A two-bond model of the wide-gap emitter in a pnp AlGaAs/GaAs transistor

The transistor has a p-type AlGaAs emitter E and an n-type GaAs base B. Holes injected into the base carry the collector current, and electrons injected back into the emitter carry the base current. Each neutral layer is reduced to two band levels and three sites. The gain of this model has a closed form that coincides with the diffusion result for uniform layers.

Premises and conventions

N_E is the acceptor density of the emitter and N_B the donor density of the base, both fully ionised. W_E and W_B are the widths of the neutral layers. D_n is the electron diffusion coefficient in the emitter, and D_p the hole diffusion coefficient in the base. Each layer X = E, B has a conduction level Ec_X with effective density of states Nc_X and a valence level Ev_X with Nv_X, and its gap is Eg_X = Ec_X − Ev_X. Occupations follow Boltzmann statistics, which requires N_B ≪ Nc_B and N_E ≪ Nv_E. Injected minority densities are small compared with the doping.

The emitter-base voltage V is positive in forward bias, q is the positive elementary charge, and J_p and J_n are magnitudes of current densities through equal areas. The collector-base voltage is zero. Recombination is left out. The grading of the emitter junction enters as one premise: the quasi-Fermi levels F_n of the electrons and F_p of the holes are constant across the junction, with F_n − F_p = qV.

Step 1: four levels give the edge densities

In the base, the majority electrons fix the conduction level relative to F_n:

N_B = Nc_B exp[(F_n − Ec_B)/kT].

The holes at the base edge of the junction have the density

p₀ = Nv_B exp[(Ev_B − F_p)/kT].

Multiplying the two equations and using Ec_B − Ev_B = Eg_B gives

p₀ = (n_iB²/N_B) exp(qV/kT), with n_iB² = Nc_B Nv_B exp(−Eg_B/kT).

The same two steps in the emitter, with holes as majority carriers, give the electron density at the emitter edge:

n₀ = (n_iE²/N_E) exp(qV/kT), with n_iE² = Nc_E Nv_E exp(−Eg_E/kT).

Each minority level is referred to the majority level of the same layer. The conduction and valence band offsets therefore do not appear separately; the two gaps do.

Step 2: one interior site gives the current

Place sites 0, 1 and 2 in the base at distances 0, W_B/2 and W_B from the junction edge. With spacing a = W_B/2, hopping carries the net hole flux (D_p/a)(p_j − p_{j+1}) from site j to site j+1. Site 2 is the collector edge, where p₂ = n_iB²/N_B at zero collector-base voltage. The density p₁ is the one unknown. In the steady state its inflow equals its outflow:

p₀ − p₁ = p₁ − p₂, so p₁ = (p₀ + p₂)/2.

The flux is then (D_p/a)(p₀ − p₂)/2 = D_p(p₀ − p₂)/W_B, and

J_p = q (D_p n_iB²/(N_B W_B)) [exp(qV/kT) − 1].

An identical chain in the emitter ends at an ohmic contact, where n₂ = n_iE²/N_E. It gives

J_n = q (D_n n_iE²/(N_E W_E)) [exp(qV/kT) − 1].

Step 3: the gain

For V > 0 the bias factor cancels in the ratio J_p/J_n:

β_max = (D_p N_E W_E / (D_n N_B W_B)) (n_iB²/n_iE²)
= (D_p N_E W_E / (D_n N_B W_B)) (Nc_B Nv_B / (Nc_E Nv_E)) exp(ΔEg/kT),

with ΔEg = Eg_E − Eg_B. A larger emitter gap suppresses the back-injected electrons and leaves the hole current unchanged.

For an npn transistor, electrons and holes exchange roles, so the hole coefficient in the emitter stands in the denominator and the electron coefficient in the base in the numerator. Suppose each carrier type has the same coefficient in both layers, and the widths, doping magnitudes, gaps and densities of states are kept. The gain of the pnp device is then (D_p/D_n)² times that of the npn device.

Numbers

The temperature is 300 K and V = 1.0 V. The GaAs gap is 1.42 eV (compiled value, Wing 2021). The other material parameters are assumed for the model:

Emitter gap: Eg_E = 1.67 eV
Base densities of states: Nc_B = 4 × 10¹⁷ cm⁻³, Nv_B = 9 × 10¹⁸ cm⁻³
Emitter densities of states: Nc_E = 6 × 10¹⁷ cm⁻³, Nv_E = 10¹⁹ cm⁻³
Diffusion coefficients: D_p = 5 cm²/s, D_n = 25 cm²/s

The layers are specified by

N_E = 10¹⁶ cm⁻³, N_B = 4 × 10¹⁶ cm⁻³, W_E = 200 nm, W_B = 100 nm.

The base is thus doped 4.0 times as heavily as the emitter, with N_B/Nc_B = 0.10. The level equations give p₀ = 7.92 × 10¹² cm⁻³ and n₀ = 3.33 × 10⁹ cm⁻³, each below one hundredth of the doping in its layer. The site equations then give

J_p = 0.634 A/cm² and J_n = 6.67 × 10⁻⁴ A/cm².

Their ratio is β_max = 951. The closed formula reproduces it from three factors:

D_p N_E W_E/(D_n N_B W_B) = 0.100
Nc_B Nv_B/(Nc_E Nv_E) = 0.600
exp(ΔEg/kT) = 1.58 × 10⁴, for ΔEg = 0.25 eV and kT = 25.9 meV.

If the emitter had the gap and densities of states of the base, the last two factors would be one and the gain would be 0.100, which is below one. The gap difference turns this doping profile into an amplifier.

The formula also tells how far the emitter doping can be lowered. At fixed N_B, widths and diffusion coefficients, β_max is proportional to N_E. A gain of 100 requires N_E = 1.05 × 10¹⁵ cm⁻³, so that N_B/N_E = 38.0. With the assumed diffusion coefficients used for each carrier type in both layers, the pnp gain is 0.0400 times the npn gain.

Comparison with the general statement

Let a uniform base have m bonds of length W_B/m instead of two. The steady flux Φ is the same through each bond:

Φ = (m D_p/W_B)(p_j − p_{j+1}).

Summing over the m bonds gives mΦ = (m D_p/W_B)(p₀ − p_m), hence Φ = D_p(p₀ − p_m)/W_B for every m. The limit m → ∞ is the diffusion equation D_p d²p/dx² = 0, whose linear solution carries the same flux. The emitter obeys the same argument. The gain of the two-bond model therefore equals the general β_max of uniform layers without a discretisation error, and m = 2 is the smallest chain with a density left to solve for.

What the graded junction contributes

One more bond shows the role of the flat hole quasi-Fermi level. Let holes cross the junction with a finite transfer velocity s, while the electron quasi-Fermi level stays flat. Write u* for the excess hole density that a flat F_p would produce at the base edge, and u₀ for the actual excess there. Excess means the density above n_iB²/N_B. Continuity of the hole flux requires

s(u* − u₀) = (D_p/W_B) u₀, so u₀ = u*/[1 + D_p/(W_B s)].

The electron current is unchanged, and the gain becomes

β = β_max/[1 + D_p/(W_B s)].

For an assumed s = 10⁵ cm/s, the base velocity D_p/W_B = 5.00 × 10⁵ cm/s lowers the gain to 158. The limit s → ∞ restores β_max. An additional base current J_r > 0, at unchanged J_p and J_n, gives J_p/(J_n + J_r) < β_max. Within these premises β_max is the injection-limited upper bound, and it can remain large with N_B > N_E because exp(ΔEg/kT) outweighs the doping ratio.

The transfer velocity s is varied in the plot of the gain β without additional base current, with β_max = 951 and D_p/W_B = 5.00 × 10⁵ cm/s held fixed. Well below D_p/W_B the gain rises in proportion to s, at s = D_p/W_B it is half of β_max, and well above it the curve levels off at β_max.

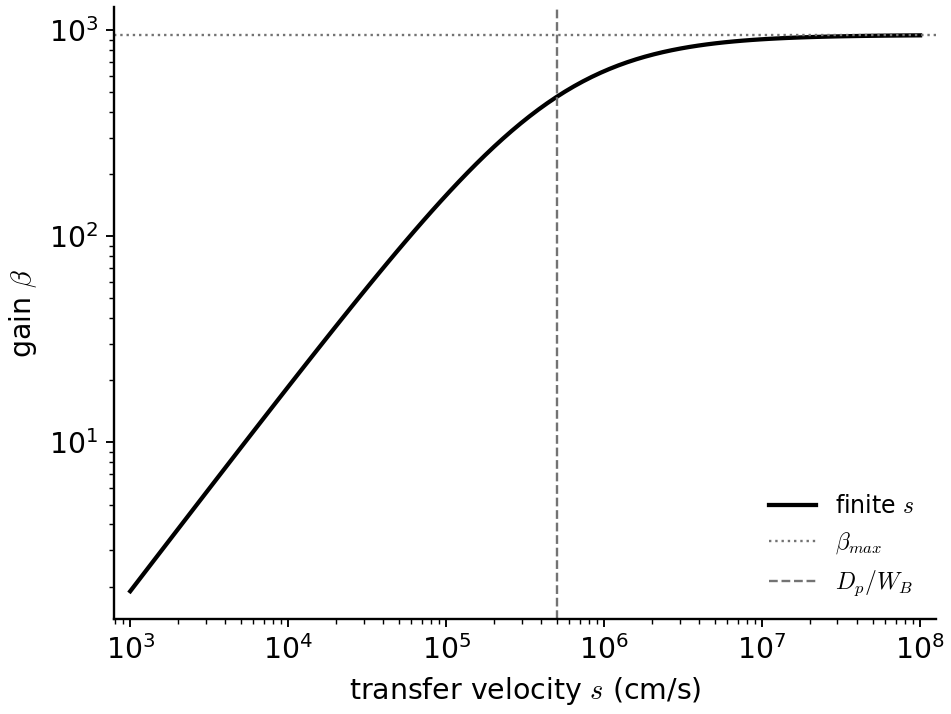

